# When does a ferroelectric nanorod curl its polarisation into a vortex?

## 1. The two competitors

A long cylinder of radius $R$ stands in vacuum, without free charge or electrodes. Its polarisation $\mathbf P$ lies in the cross-section, has fixed magnitude $P_0$ and does not vary along the axis. The local energy is the same for every transverse direction. The remaining response of the rod is linear, with relative background permittivity $\varepsilon_b$. Gradients cost $\tfrac g2|\nabla\mathbf P|^2$ per volume, where $|\nabla\mathbf P|^2=\sum_{ij}(\partial_iP_j)^2$.

Two states are compared, with energies $F$ per unit length:

- **Uniform:** $\mathbf P=P_0\hat{\mathbf x}$.
- **Vortex:** $\mathbf P=P_0\hat{\boldsymbol\theta}$ for $r>r_c$, around a charge-free core whose energy is set to zero until Section 6.

**Stop and predict.** Which state pays for electric fields, and which pays for gradients?

*Uniform state.* The potential is $\phi=Ar\cos\theta$ inside and $\phi=AR^2\cos\theta/r$ outside, which is continuous at $r=R$. Continuity of the normal displacement requires
$$P_0-\varepsilon_0\varepsilon_bA=\varepsilon_0A,\qquad A=\frac{P_0}{\varepsilon_0(1+\varepsilon_b)}.$$
The electrostatic energy is $\tfrac12\int\varepsilon_0\varepsilon E^2\,dV$, with $\varepsilon=\varepsilon_b$ inside and $1$ outside. The integral of $E^2$ over the cross-plane is $\pi R^2A^2$ inside and again $\pi R^2A^2$ outside, so
$$F_u=\frac{\pi R^2P_0^2}{2\varepsilon_0(1+\varepsilon_b)}.$$

*Vortex.* Here $\nabla\cdot\mathbf P=0$, and $\mathbf P$ is tangential at the surface. There is no bound charge and hence no field. The turning direction gives $|\nabla\mathbf P|^2=P_0^2/r^2$, so
$$F_v=\frac g2\int_{r_c}^{R}\frac{P_0^2}{r^2}\,2\pi r\,dr=\pi gP_0^2\ln\frac R{r_c}.$$

The vortex has the lower energy when $F_v<F_u$:
$$\boxed{\frac{R^2}{\ln(R/r_c)}>2g\varepsilon_0(1+\varepsilon_b)},\qquad R\gg r_c .$$

## 2. Dimensional analysis

**Stop and predict.** Does a larger $P_0$ favour the vortex?

Both energies scale as $P_0^2$, so $P_0$ cancels from the condition at every value. It sets the size of the energy difference, but not its sign.

The unit of $g$ is J m³/C², and that of $\varepsilon_0$ is C²/(J m). Their product is an area, which defines the length
$$\lambda=\sqrt{g\varepsilon_0(1+\varepsilon_b)}.$$
Two ratios remain, $x=R/r_c$ and $s=\lambda^2/r_c^2$. The condition becomes
$$h(x)\equiv\frac{x^2}{2\ln x}>s .$$
Everything about $g$, $\varepsilon_b$ and $r_c$ now enters through $s$ and one unit of length.

## 3. Is there a crossover at all?

**Stop and predict.** Sketch $h(x)$ for $x>1$. How many times can it equal a given $s$?

The derivative is
$$h'(x)=\frac{x(2\ln x-1)}{2(\ln x)^2}.$$
Thus $h$ falls from infinity to its minimum $h(\sqrt{\mathrm e})=\mathrm e$, then rises without bound. Three cases follow:

- $s<\mathrm e$: the vortex has the lower energy for every $R>r_c$.
- $s=\mathrm e$: the curves touch at $R=\sqrt{\mathrm e}\,r_c$.
- $s>\mathrm e$: there are two roots, and the uniform state wins between them.

The lower root needs care. For large $s$, put $x^2=1+v$ with small $v$. The equation $x^2=s\ln x^2$ then gives $v\simeq1/s$, or
$$x_{\rm low}\simeq1+\frac1{2s}.$$
Below this root the vortex wins because its logarithm vanishes at $R=r_c$ while its core costs nothing. This root violates $R\gg r_c$ and is discarded. The crossover radius $R_c$ is the upper root.

## 4. The crossover in its two limits

Write $w=\ln(R_c^2/r_c^2)$. The upper root obeys
$$R_c=\lambda\sqrt w,\qquad w=\ln s+\ln w,\qquad w>1 .$$

### Large $s$

**Stop and predict.** Is $R_c$ simply proportional to $\lambda$ at fixed $r_c$?

Let $L=\ln s$. Since $\ln w/w\to0$ for large $w$, the first approximation is $w\simeq L$. Inserting it on the right gives $L+\ln L$, and a second insertion gives
$$w=L+\ln L+\frac{\ln L}{L}+\cdots$$
Therefore
$$R_c=\lambda\sqrt{L}\left[1+\frac{\ln L}{2L}+\cdots\right].$$
The scale $\lambda$ carries a slowly growing factor: a wider range between $r_c$ and $R$ contains more gradient energy.

### Just above threshold

Let $s=\mathrm e(1+\delta)$ and $w=1+u$, with small $\delta$ and $u$. Then
$$1+\delta=\frac{\mathrm e^u}{1+u}=1+\frac{u^2}2-\frac{u^3}3+\cdots$$
The upper root is
$$u=\sqrt{2\delta}+\frac{2\delta}{3}+\cdots,\qquad R_c=\sqrt{\mathrm e}\,r_c\left[1+\sqrt{\delta/2}+\cdots\right].$$
The square root marks the merging of two roots. This is a limit of the energy formula with a free core; since $R_c$ is then comparable with $r_c$, it lies outside the premise $R\gg r_c$.

## 5. One parameter at a time

**Stop and predict.** If $r_c$ shrinks at fixed $\lambda$, does $R_c$ shrink too?

Differentiate $\ln R_c=\ln\lambda+\tfrac12\ln w$ together with $w=2\ln(R_c/r_c)$:
$$\frac{\partial\ln R_c}{\partial\ln\lambda}=\frac{w}{w-1},\qquad
\frac{\partial\ln R_c}{\partial\ln r_c}=-\frac1{w-1}.$$
A smaller core *raises* $R_c$, because it exposes more of the steep gradient region. The exponents add to 1, as dimensions demand.

| Parameter | Small side | Large side |
|---|---|---|
| $g$ | no crossover below $g_*=\mathrm e r_c^2/[\varepsilon_0(1+\varepsilon_b)]$ | $R_c\simeq\lambda\sqrt{\ln s}$, growing slightly faster than $\sqrt g$ |
| $r_c$ | $R_c\simeq\lambda\sqrt{2\ln(\lambda/r_c)}$ | no crossover above $r_{c*}=\lambda/\sqrt{\mathrm e}$ |
| $\varepsilon_b$ | lower end $\varepsilon_b=1$: crossover if $2g\varepsilon_0>\mathrm e r_c^2$ | $R_c\simeq\sqrt{g\varepsilon_0\varepsilon_b\ln s}$ |
| $P_0$ | no effect on $R_c$ | no effect on $R_c$ |

The bracket in Section 4 supplies the leading correction to each large-$s$ entry. Near a threshold, use $\delta=g/g_*-1$ when $g$ varies, or $\delta=(r_{c*}/r_c)^2-1$ when $r_c$ varies.

The background permittivity has two further corrections. Near its lower end, write $\varepsilon_b=1+\eta$. If a crossover exists at $\varepsilon_b=1$, with root $w_1>1$, then $\lambda^2$ grows by the factor $1+\eta/2$ and
$$\frac{R_c(1+\eta)}{R_c(1)}\simeq1+\frac{w_1}{4(w_1-1)}\eta .$$
For large $\varepsilon_b$, replacing $1+\varepsilon_b$ by $\varepsilon_b$ lowers $R_c$ by the fraction $w/[2(w-1)\varepsilon_b]$ to first order.

The last parameter is $R$ itself. The energy ratio is
$$\rho(R)=\frac{F_v}{F_u}=\frac{2\lambda^2\ln(R/r_c)}{R^2}.$$
It tends to zero for large $R$. Since $d\ln\rho/d\ln R=1/\ln(R/r_c)-2$, close to the crossover
$$\rho\simeq1-2\left(1-\frac1w\right)\frac{R-R_c}{R_c}.$$

## 6. Putting the core energy back

Let the core cost $\pi gP_0^2c$ per length, with $c\ge0$ a pure number. The vortex energy is then proportional to $\ln(R/r_c)+c$.

**Stop and predict.** Can $c$ be absorbed into a parameter already present?

Yes: $\ln(R/r_c)+c=\ln(R/r_c')$ with $r_c'=r_c\mathrm e^{-c}$. The upper root follows from replacing $s$ by $s\mathrm e^{2c}$. For small $c$, $R_c$ rises by the fraction $c/(w-1)$.

For $s<1$ there is a stronger statement. The vortex wins where $f(x)=x^2-2s(\ln x+c)$ is positive. Its derivative $2x-2s/x$ is positive for $x>1$, so $f$ is smallest at $x=1$. Hence the vortex wins for every $R>r_c$ if $c<1/(2s)$.

## 7. Numbers for two model nanorods

The setting is a ferroelectric memory nanorod of the Pb(Zr,Ti)O₃ kind, represented by two models. Their coefficients are assumed, and transverse isotropy is a premise. The results belong to the models.

| Assumed parameter | Rod A | Rod B |
|---|---|---|
| $g$ (J m³/C²) | 2 × 10⁻¹⁰ | 10⁻⁹ |
| $\varepsilon_b$ | 10 | 50 |
| $r_c$ (nm) | 0.4 | 0.2 |

**Stop and predict.** Compute $s$ first. Which rod has a crossover?

**Rod A.** Here $\lambda$ = 0.140 nm and $s$ = 0.122, below $\mathrm e$. There is no crossover: within this comparison the vortex wins at every $R>r_c$. At $R$ = 5 nm the energy ratio is $\rho$ = 0.00394. Because $s<1$, the verdict survives any core energy with $c$ below 4.11.

**Rod B.** Its stiffer gradient term, larger background permittivity and smaller core give $\lambda$ = 0.672 nm and $s$ = 11.3, above $\mathrm e$. Solving $w=\ln s+\ln w$ gives $w$ = 3.74 and
$$R_c=\lambda\sqrt w .$$
The crossover radius is **1.30 nm**, or 6.50 core radii. The three-term expansion of $w$ gives 1.29 nm.

Two radii show the change of sign:

| $R$ (nm) | $F_v/F_u$ | Lower state |
|---|---|---|
| 1 | 1.45 | uniform |
| 2 | 0.520 | vortex |

With an assumed $P_0$ of 0.5 C/m², the vortex at the larger radius lies 10.4 eV/nm below the uniform state. Doubling $P_0$ would quadruple this gap and leave $R_c$ unchanged.

The plot below shows $F_v/F_u$ against $R$ for both rods, with each rod's $g$, $\varepsilon_b$ and $r_c$ held fixed and the core energy set to zero. The curve of rod B falls through 1 at $R_c$ = 1.30 nm, where the lower state changes from uniform to vortex. The curve of rod A stays below 1 over the whole plotted range, so the vortex wins throughout.

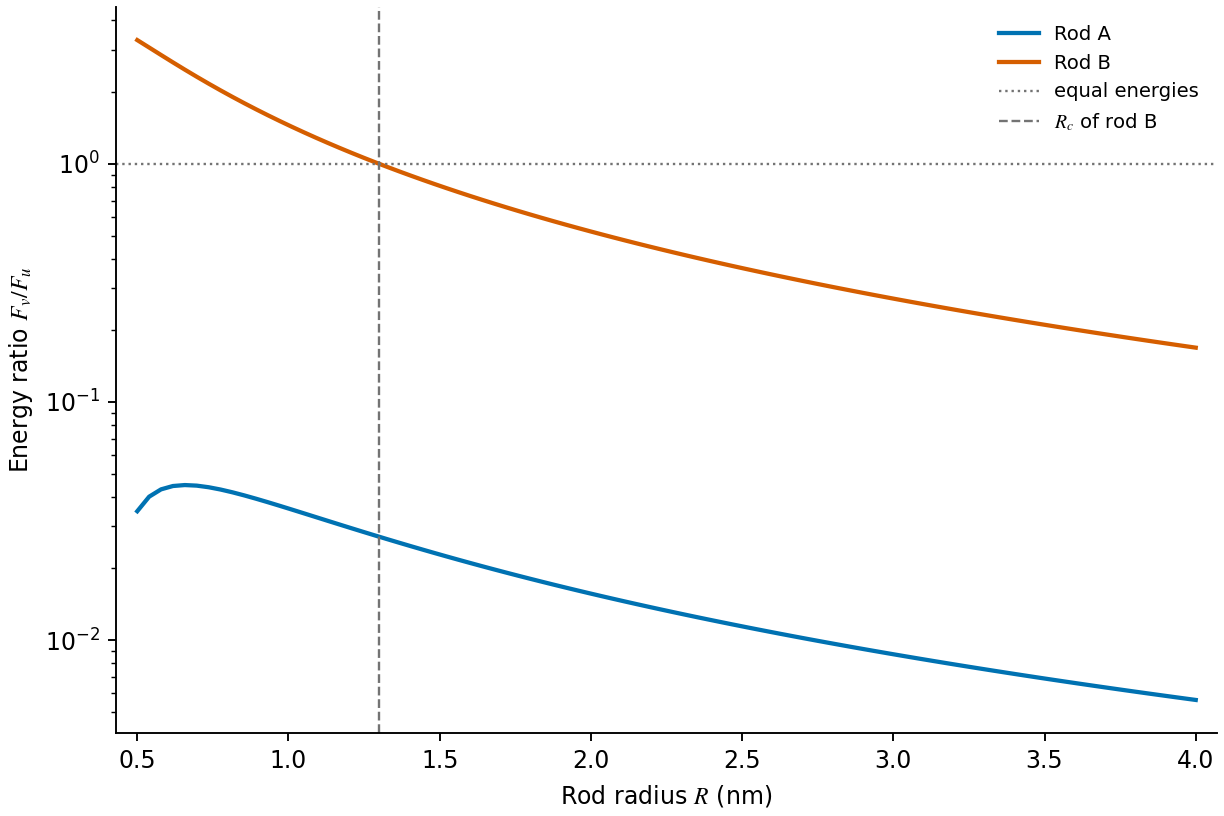

The crossover of rod B disappears if one parameter alone passes its threshold:

- $g$ below 2.41 × 10⁻¹⁰ J m³/C²;
- $\varepsilon_b$ below 11.3;
- $r_c$ above 0.408 nm.

An assumed core energy $c$ = 0.5 moves $R_c$ from 1.30 nm to 1.51 nm.

## 8. A final prediction

Double $g$ in rod B and keep the rest, with $c=0$. Does $R_c$ grow by $\sqrt2$, by less, or by more?

The local exponent of $g$ is $w/[2(w-1)]$, which exceeds $\tfrac12$ at every finite $w>1$. The growth must therefore exceed $\sqrt2$. Solving again with $2s$ gives a factor of 1.58 and a crossover radius of 2.05 nm. The excess over $\sqrt2$ comes from the logarithm: the larger rod contains more of the vortex's gradient energy.